A power law is a straight line on doubly logarithmic axes, and its slope is the exponent. This makes it possible to judge an extrapolation from the tilt of a line.

The example is a water dimer in a fixed model geometry, treated with local second-order perturbation theory (MP2). Each pair of occupied orbitals gets its own compact set of virtual orbitals, the pair natural orbitals (PNOs), and those with occupations below a threshold $\tau$ are dropped. Panel (a) shows the resulting error $e$, measured against the calculation that keeps every PNO in the same basis set.

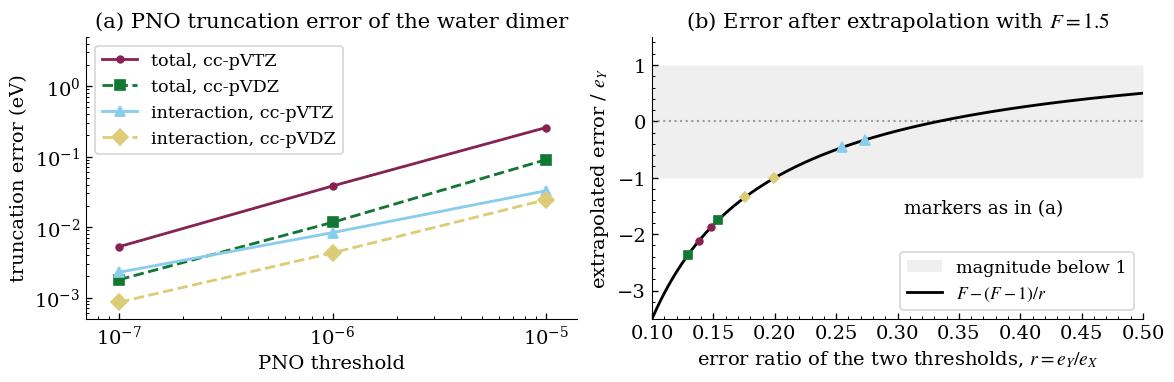

Over the two decades drawn, each line is nearly straight, so $e\approx c\,\tau^{\beta}$. Follow the dark red line from right to left. While the threshold falls by two decades, the error falls by about 1.7, which gives $\beta\approx0.85$. One tenfold tightening, from threshold $X$ to $Y=X/10$, therefore multiplies the error by

$$r=\frac{e_Y}{e_X}=10^{-\beta}\approx0.14 .$$

Now suppose that the full result is unknown and is estimated from two truncated energies:

$$E_{\rm est}=E_X+F\,(E_Y-E_X),\qquad F=1.5 .$$

This goes to $E_Y$ and then half a step further. The last step has length $e_X-e_Y=e_Y(1/r-1)$, while the distance still to go is $e_Y$. Half a step is exactly right when the step is twice the remaining distance, that is, when $r=1/3$ and $\beta=\log_{10}3\approx0.48$. The factor 1.5 is thus a statement about a slope.

Panel (b) shows the price of a different slope. Go up from $r=0.14$ to the black curve: the extrapolated error is about $-2e_Y$. The estimate has passed the full result and lies twice as far beyond it as $E_Y$ was short of it. The two dark red dots, one for each pair of neighbouring thresholds, sit on either side of this spot.

All eight markers lie to the left of the curve's zero, so every one of these estimates overshoots. The order along the curve is instructive: the faster an error decays, the more harm the fixed factor does. Rapid decay means that the last step was long and little is left to cover, yet the formula still adds half of that long step. The damage outweighs the benefit once half a step exceeds $2e_Y$, which happens for $r<1/5$. This is where the curve leaves the grey band. One marker sits almost exactly on that edge. Find its colour, and you have the quantity for which extrapolation reverses the sign of the error and leaves its size nearly unchanged.

The light blue triangles, for the interaction energy in the larger basis, lie well inside the band. The interaction energy is the dimer energy minus those of the two monomers, and much of the fast-decaying error within each molecule cancels in that difference. What remains decays more slowly, and here that suits the factor 1.5 better.

The general rule follows from setting the extrapolated error to zero. For thresholds that differ by a factor $s$,

$$r=s^{-\beta},\qquad F=\frac{1}{1-r}.$$

The right factor depends on the spacing of the thresholds as well as on the slope.

**A new case.** To save time, someone skips the middle threshold and extrapolates the light blue interaction energy from $10^{-5}$ and $10^{-7}$ alone, keeping $F=1.5$. Does the estimate still improve on the tighter calculation, and which factor would have been right?

Read the two outer triangles in panel (a) and form their ratio. It falls to the left of everything drawn in panel (b), because a hundredfold spacing roughly squares the tenfold ratio. Inserted into $F-(F-1)/r$, it gives an overshoot between five and six times $e_Y$. The factor that would have removed the error is just under 1.1. The quantity that the factor 1.5 served best is now served worse than any marker in the panel, although neither the molecules nor the line has changed.